Rotational invariants of a crystal field and the second moment of the splitting

1. Premises and statement

One electron occupies a shell of 2l + 1 orbitals χ(r)Y_lm(u), with l ≥ 1. Here u is the unit vector along the electron's position, the real normalised radial function χ is the same for all m, and the spherical harmonics are orthonormal with Condon–Shortley phases. The surroundings add a real, spin-independent potential energy U(r,u). Spin–orbit coupling and mixing with other shells are left out. The orbital energies E_i, counted from the unperturbed shell, are then the eigenvalues of the Hermitian matrix

H_mm′ = ∫ Y_lm*(u) V(u) Y_lm′(u) dΩ,  with V(u) = ∫ χ(r)² U(r,u) r² dr.  (1)

We take V to be square-integrable on the unit sphere and expand it by rank k:

V = Σ_k V_k,  V_k(u) = Σ_q B(k,q) C(k,q)(u),  C(k,q) = √[4π/(2k + 1)] Y_kq.  (2)

The index q runs from −k to k. In this normalisation C(k,0) is the Legendre polynomial P_k(cos θ). Since V is real, B(k,q)* = (−1)^q B(k,−q).

Let ε_i be E_i measured from the barycentre, the mean of all 2l + 1 energies, each level being counted with its degeneracy. Define

S_k² = Σ_q |B(k,q)|²/(2k + 1),  M = Σ_i ε_i².  (3)

The second moment of the splitting is M/(2l + 1). Because each V_k is real and the harmonics are orthonormal,

∫ V_k V_k′ dΩ = 4π S_k² δ_kk′.  (4)

Thus S_k is the root mean square of V_k over the sphere. The scalar field strength N_v is defined as the norm of V₂ + V₄ + … + V_2l, and (4) gives

N_v² = ∫ (V₂ + V₄ + … + V_2l)² dΩ = 4π Σ S_k²,  k = 2, 4, …, 2l.  (5)

Three statements are to be proved.

(a) Each S_k is independent of the orientation of the axes.

(b) Suppose that the field is a sum of ligand contributions, each axially symmetric about the unit vector n_j that points to ligand j:

V(u) = Σ_j Σ_k a_k(j) P_k(u·n_j),  (6)

with real coefficients a_k(j). If ω_jj′ is the angle between n_j and n_j′, then

S_k² = Σ_j Σ_j′ a_k(j) a_k(j′) P_k(cos ω_jj′)/(2k + 1).  (7)

The double sum includes j = j′ and counts each pair of different ligands twice.

(c) The sum of squared orbital energies is

M = Σ w_k S_k²,  w_k = ⟨l‖C(k)‖l⟩²,  k = 2, 4, …, 2l,  (8)

with the reduced matrix element normalised as in (12) below. For a d shell w₂ = w₄ = 10/7, so that, with (5),

M = (10/7)(S₂² + S₄²) = 5N_v²/(14π).  (9)

In an octahedral field (O_h), with Dq defined by E(e_g) − E(t₂g) = 10Dq, this equals 120Dq².

2. First derivation: spherical tensors

This route treats the B(k,q) as components of a tensor and the matrices of the C(k,q) as an orthogonal set of operators.

Invariance. A rotation g turns a function F(u) into F(g⁻¹u). The functions of rank k transform among themselves,

C(k,q)(g⁻¹u) = Σ_p C(k,p)(u) D_pq(g),

where D is the Wigner matrix of rank k. These matrices are unitary and obey D(g)D(g′) = D(gg′). Insertion in (2) shows that the rotated field has the coefficients

B′(k,p) = Σ_q D_pq(g) B(k,q).  (10)

Turning the axes by g⁻¹ with the field held fixed has the same effect. Unitarity, Σ_p D_pq* D_pq′ = δ_qq′, now gives

Σ_p |B′(k,p)|² = Σ_q Σ_q′ B(k,q)* B(k,q′) δ_qq′ = Σ_q |B(k,q)|²,

which proves (a).

Pair sum. A ligand on the z axis has B(k,q) = a_k δ_q0. Let g_j be a rotation that carries the unit vector z into n_j. Applying (10) to each ligand and adding,

B(k,q) = Σ_j a_k(j) D_q0(g_j) = Σ_j a_k(j) C(k,q)*(n_j).  (11)

The second form uses the relation between the column D_q0 and the spherical harmonics. In Σ_q |B(k,q)|² the product a_k(j)a_k(j′) is multiplied by

Σ_q D_q0(g_j)* D_q0(g_j′) = D₀₀(g_j⁻¹g_j′),

where unitarity and the group law have been used. The element D₀₀ of a rotation is P_k(cos β), with β the angle through which it tilts the z axis. Here

cos β = z·(g_j⁻¹g_j′ z) = (g_j z)·(g_j′ z) = n_j·n_j′.

Hence β = ω_jj′, and division by 2k + 1 proves (b).

Second moment. Write 3j symbols as (j₁ j₂ j₃; m₁ m₂ m₃). The Wigner–Eckart theorem and the reduced matrix element of C(k) are

⟨lm|C(k,q)|lm′⟩ = (−1)^(l−m) (l k l; −m q m′) ⟨l‖C(k)‖l⟩,
⟨l‖C(k)‖l⟩ = (−1)^l (2l + 1)(l k l; 0 0 0).  (12)

The last symbol vanishes for odd k by parity and for k > 2l by the triangle rule. The ranks that act in the shell are therefore 0, 2, …, 2l. For these ranks the 3j symbols, which are real, obey

Σ_m Σ_m′ (l k l; −m q m′)(l k′ l; −m q′ m′) = δ_kk′ δ_qq′/(2k + 1).

Multiply the element (12) for (k,q) by that for (k′,q′) and sum over m and m′. The phase factor is squared and drops out, leaving a trace over the shell:

Tr[C(k,q)† C(k′,q′)] = w_k δ_kk′ δ_qq′/(2k + 1).  (13)

The matrix of C(0,0) is the unit matrix, so (13) also says that every matrix with k > 0 is traceless. The barycentre is therefore B(0,0), and the ε_i are the eigenvalues of

h = H − B(0,0) = Σ_k Σ_q B(k,q) C(k,q),  k = 2, 4, …, 2l.

Since h is Hermitian, M = Tr h² = Tr(h†h). By (13) all cross terms vanish, and

M = Σ_k Σ_q |B(k,q)|² w_k/(2k + 1) = Σ_k w_k S_k².

This proves (8). For k = 2s the closed form of the 3j symbol with zero projections gives

w_k = (2l + 1)² × [(k!)² (2l − k)!/(2l + k + 1)!] × [(l + s)!/((s!)² (l − s)!)]².  (14)

For l = 2 the squared 3j symbol is 2/35 at both k = 2 and k = 4. Both weights are 25 × 2/35 = 10/7, which proves (9). For l = 3 they are w₂ = 28/15, w₄ = 14/11 and w₆ = 700/429. These are unequal, so for an f shell N_v does not determine M.

The octahedron. A rotation by φ about z multiplies B(k,q) by exp(−iqφ). If z is an n-fold axis, B(k,q) therefore vanishes unless q is a multiple of n. For a d shell in a field whose terms of rank 2 and 4 have q = 0 or ±4, the matrix h is diagonal apart from an element of modulus (√70/21)|B(4,4)| between m = 2 and m = −2. Evaluation of (12) gives the levels

ε(0) = (2/7)B(2,0) + (2/7)B(4,0),
ε(1) = (1/7)B(2,0) − (4/21)B(4,0), twice,
ε(2±) = −(2/7)B(2,0) + (1/21)B(4,0) ± (√70/21)|B(4,4)|.  (15)

Place six equal ligands on the Cartesian axes. We have P₂(0) = −1/2, P₄(0) = 3/8 and C(4,4) = √(35/128) sin⁴θ exp(4iφ). Then (11) gives

B(2,q) = 0,  B(4,0) = (7/2)a₄,  B(4,±4) = √(35/8) a₄.

The levels (15) are a₄, twice, and −(2/3)a₄, three times. Their separation is 10Dq = (5/3)a₄, so Dq = a₄/6 and B(4,0) = 21Dq. The invariant is

S₄² = (49/4 + 35/4)a₄²/9 = (7/3)a₄² = 84Dq²,

and (9) gives M = 120Dq². The levels themselves give the same sum, 2(6Dq)² + 3(−4Dq)² = 120Dq².

3. Second derivation: projection kernels on the sphere

This route starts again from (1)–(6). It expresses S_k² and M as double integrals over the sphere and compares them, using neither Wigner matrices nor coupling coefficients.

The kernel. The harmonics of degree k are the restrictions to the sphere of the homogeneous polynomials of degree k that satisfy Laplace's equation. A rotation preserves both the degree and the Laplacian, so it maps this space of dimension 2k + 1 onto itself. The orthogonal projector onto the space has the kernel

K_k(u,v) = Σ_q Y_kq(u) Y_kq*(v).

A projector is the same whichever orthonormal basis is used to build it, and a rotated orthonormal basis is again orthonormal. Hence K_k is unchanged when u and v are rotated together.

Fix v and take it as the polar axis. As a function of u, the kernel is a harmonic of degree k that does not depend on the azimuth, so it is a multiple of P_k(u·v). The trace of the projector equals the dimension, ∫ K_k(u,u) dΩ = 2k + 1. With P_k(1) = 1 this fixes the multiple:

K_k(u,v) = (2k + 1) P_k(u·v)/(4π).  (16)

For any square-integrable function F whose part of degree k is F_k, it follows that

∫ P_k(u·v) F(v) dΩ_v = 4π F_k(u)/(2k + 1).  (17)

Invariance. By (4), 4πS_k² = ∫ V V_k dΩ. Express V_k through (17):

S_k² = [(2k + 1)/(16π²)] ∫∫ V(u) P_k(u·v) V(v) dΩ_u dΩ_v.  (18)

The right side is built from the values of the potential, the angle between two directions and the element of solid angle. None of these depends on the axes, which proves (a).

Pair sum. By (16), P_k(u·n_j) is a harmonic of degree k in u. The part of degree k of (6) is thus V_k(u) = Σ_j a_k(j) P_k(u·n_j). Equation (17), with F(v) = P_k(v·n_j′) and u = n_j, reads

∫ P_k(v·n_j) P_k(v·n_j′) dΩ_v = 4π P_k(cos ω_jj′)/(2k + 1).

Squaring V_k and integrating term by term gives

∫ V_k² dΩ = [4π/(2k + 1)] Σ_j Σ_j′ a_k(j) a_k(j′) P_k(cos ω_jj′).

The left side is 4πS_k², which proves (b).

Second moment. Summing the diagonal elements of (1),

Tr H = ∫ V(u) K_l(u,u) dΩ = (2l + 1) ∫ V dΩ/(4π).

The barycentre is therefore the spherical mean V₀ of the potential. Put W = V − V₀, and let h be the matrix of W in the shell. The sum of the squared eigenvalues of a Hermitian matrix is the sum of the squared moduli of its elements, so

M = ∫∫ W(u) W(v) [Σ_m Y_lm*(u) Y_lm(v)] [Σ_m′ Y_lm′(u) Y_lm′*(v)] dΩ_u dΩ_v.

Each bracket is the real kernel K_l. By (16),

M = [(2l + 1)²/(16π²)] ∫∫ W(u) [P_l(u·v)]² W(v) dΩ_u dΩ_v.  (19)

The square of P_l is an even polynomial of degree 2l. Its Legendre expansion therefore consists of the terms k = 0, 2, …, 2l:

P_l(x)² = Σ_k c_k P_k(x),  c_k = [(2k + 1)/2] ∫ P_l(x)² P_k(x) dx,

with x running from −1 to 1. The selection of ranks has here come from the parity and degree of a polynomial.

Insert the expansion in (19). The term k = 0 vanishes because W has zero mean. For k > 0 the functions W and V have the same part of degree k, so by (18) the double integral that multiplies c_k equals 16π²S_k²/(2k + 1). Hence M = Σ w_k S_k² over k = 2, 4, …, 2l, with

w_k = (2l + 1)² c_k/(2k + 1) = [(2l + 1)²/2] ∫ P_l(x)² P_k(x) dx.  (20)

For a d shell, P₂² = (9x⁴ − 6x² + 1)/4, while P₄ = (35x⁴ − 30x² + 3)/8 and P₂ = (3x² − 1)/2. Matching the powers x⁴, x² and x⁰ in turn gives

P₂² = 1/5 + (2/7)P₂ + (18/35)P₄.

Then w₂ = 25 × (2/7)/5 = 10/7 and w₄ = 25 × (18/35)/9 = 10/7, which proves (9) again.

The weights of the two routes agree for every l. The element ⟨l0|C(k,0)|l0⟩ is [(2l + 1)/2] ∫ P_l² P_k dx by direct integration and (2l + 1)(l k l; 0 0 0)² by (12). Multiplying both forms by 2l + 1 identifies (20) with ⟨l‖C(k)‖l⟩².

The octahedron. Each of the six ligands is paired with itself, with one ligand opposite and with four at right angles. The pair sum (7) gives

S₂² = 6(2 − 4 × 1/2)a₂²/5 = 0,  S₄² = 6(2 + 4 × 3/8)a₄²/9 = (7/3)a₄².

Thus V₂ vanishes and M = (10/3)a₄². Octahedral symmetry splits the shell into the doublet e_g and the triplet t₂g, and the barycentre condition puts them at 6Dq and −4Dq. The orbital m = 0 belongs to the doublet and has the angular density (5/(4π))P₂(u·z)². By the expansion of P₂² and (17), its energy is

6Dq = 5 × (18/35) × V₄(z)/9 = (2/7)V₄(z).

On the z axis V₄(z) = (2 + 4 × 3/8)a₄ = (7/2)a₄. Therefore a₄ = 6Dq and M = 120Dq², as before.

4. What each route assumes

Both routes take one electron in one shell, without spin–orbit coupling, and measure the energies from the barycentre. Neither uses a site symmetry to obtain (a), (b) or (c). Both take (5) from the orthonormality of the harmonics. The ranks that are odd or exceed 2l contribute to ∫ V² dΩ but not to M, and (9) requires that they be left out of N_v.

The first route assumes that the orbitals transform under rotations as a set of angular momentum l, and it takes the Wigner–Eckart theorem and the orthogonality of the 3j symbols as known. Its trace argument does not need H to come from a local potential. The real potentials made of the ranks 0, 2, …, 2l form a real vector space of dimension 1 + 5 + … + (4l + 1) = (l + 1)(2l + 1), and by (13) different potentials in this space have different matrices. In a basis of real orbitals the matrix of a real potential is real and symmetric, and the real symmetric matrices of order 2l + 1 form a space of just that dimension. Any real symmetric Hamiltonian on the shell therefore has a unique set of coefficients

B(k,q) = (2k + 1) Tr[C(k,q)† H]/w_k,

and obeys (8).

The second route assumes that V acts by multiplication and that all orbitals share one radial function. These premises allow the sums over m and m′ to be collected into kernels in (19). It takes as known the description of spherical harmonics by harmonic polynomials and the orthogonality of the Legendre polynomials. It reaches a nonlocal Hamiltonian through the counting argument just given, which supplies a local V with the same matrix.

In both routes the pair sum (7) needs the further premise (6), that the ligand contributions add and that each is axially symmetric. No law for the distance dependence enters. If a single ligand shifts the d orbitals with m = 0, ±1 and ±2 about its bond by e_σ, e_π and e_δ, the trace formula for B(k,0), with the diagonal elements in (15), gives

a₂ = e_σ + e_π − 2e_δ,  a₄ = (9e_σ − 12e_π + 3e_δ)/5.

The pair sum thus holds for these bond energies as it does for point charges.

5. Consequence: the width of a 5d shell in two model cages

The second moment bounds the total splitting Δ = ε_max − ε_min of five levels. On one side, M ≥ ε_max² + ε_min² ≥ Δ²/2. On the other, since the ε_i sum to zero, M is one fifth of the sum of (ε_i − ε_i′)² over the ten pairs of levels. This is convex in each inner level, so at fixed extremes it is largest when every level sits at one end of the interval. With n levels at the top it equals n(5 − n)Δ²/5, which is at most 6Δ²/5. Hence

√(5M/6) ≤ Δ ≤ √(2M).  (21)

The octahedron, with Δ = 10|Dq| and M = 120Dq², attains the lower limit.

Take the 5d electron of an excited Ce³⁺ ion in a model oxide cage and in a model chloride cage. Each ligand is a point charge −Ze at a distance R, and the electron's radial density is taken to lie inside R. The Legendre expansion of the Coulomb energy then has the form (6), with

a_k = Ze²⟨r^k⟩/(4πε₀R^(k+1)).  (22)

For equal ligands (7) factorises into a strength and a geometric sum:

S_k² = a_k² G_k/(2k + 1),  G_k = Σ_j Σ_j′ P_k(cos ω_jj′).

All the following parameters are assumed, and the results belong to the models. The radial moments are ⟨r²⟩ = 2 Å² and ⟨r⁴⟩ = 5 Å⁴ in both cages.

The oxide cage is a twisted cube of eight ligands with Z = 2 and R = 2.4 Å. Two squares lie at the polar angles θ = 57° and π − θ, and the lower is turned by τ = 15° from the eclipsed position.

The chloride cage is a tricapped trigonal prism of nine ligands with Z = 1 and R = 2.9 Å. Two eclipsed triangles lie at θ = 42° and π − θ, and three caps lie in the equatorial plane, midway in azimuth between the prism's edges.

Equations (22), (7), (5), (9) and (21) give, without any diagonalisation:

Quantity | Oxide cage | Chloride cage
a₂ (eV) | 4.17 | 1.18
a₄ (eV) | 1.81 | 0.351
G₂ | 0.194 | 0.221
G₄ | 14.4 | 1.09
S₂ (eV) | 0.821 | 0.248
S₄ (eV) | 2.29 | 0.122
N_v (eV) | 8.61 | 0.981
M (eV²) | 8.42 | 0.109
Lower bound on Δ (eV) | 2.65 | 0.302
Upper bound on Δ (eV) | 4.10 | 0.468

The individual levels follow from (11) and (15), with B(k,0) = a_k Σ_j P_k(cos θ_j). The oxide cage has a fourfold axis and |B(4,4)| = 8a₄√(35/128) sin⁴θ |cos 2τ|. Its levels are -1.981, -1.010, 0.709 (twice) and 1.573 eV. Their squares sum to 8.42 eV², and Δ = 3.55 eV.

In the chloride cage the threefold axis allows q = 0 and ±3. The equatorial mirror plane multiplies C(k,q) by (−1)^(k+q) and so removes B(4,±3). The levels are -0.176 (twice), 0.054 and 0.149 (twice) eV. Their squares sum to 0.109 eV², and Δ = 0.325 eV. In both cages the sum reproduces M, and Δ lies within the bounds.

The bounds (21) can be followed as the oxide cage is twisted: the figure compares them with Δ from the levels (15), from the eclipsed to the staggered position, at fixed Z = 2, R = 2.4 Å and θ = 57°. The twist reduces |B(4,4)| and hence M, so both bounds fall, and Δ stays between them throughout. Near the staggered position Δ stops falling, because ε(2+) has dropped below the doublet ε(1), and neither this doublet nor the lowest level ε(0) depends on τ.

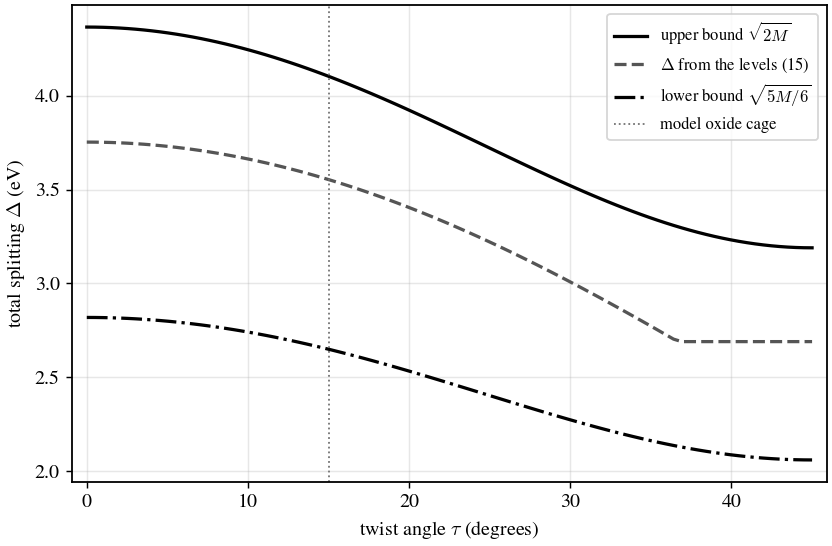

The terms j = j′ contribute the number of ligands to G_k. The pairs of different ligands add 6.37 to G₄ in the twisted cube and subtract 7.91 in the prism, so the cage with more ligands has the smaller G₄.

The root-mean-square splitting √(M/5) is 8.77 times as large in the oxide model as in the chloride model. To separate the causes, first give the twisted cube the a_k of the chloride ligands, which lowers √M by a factor of 4.85. Rearranging these ligands into the ninefold prism lowers it by a further factor of 1.81. Taken in this order, the charge and distance of the ligands supply the larger factor, and their number and angular arrangement the smaller.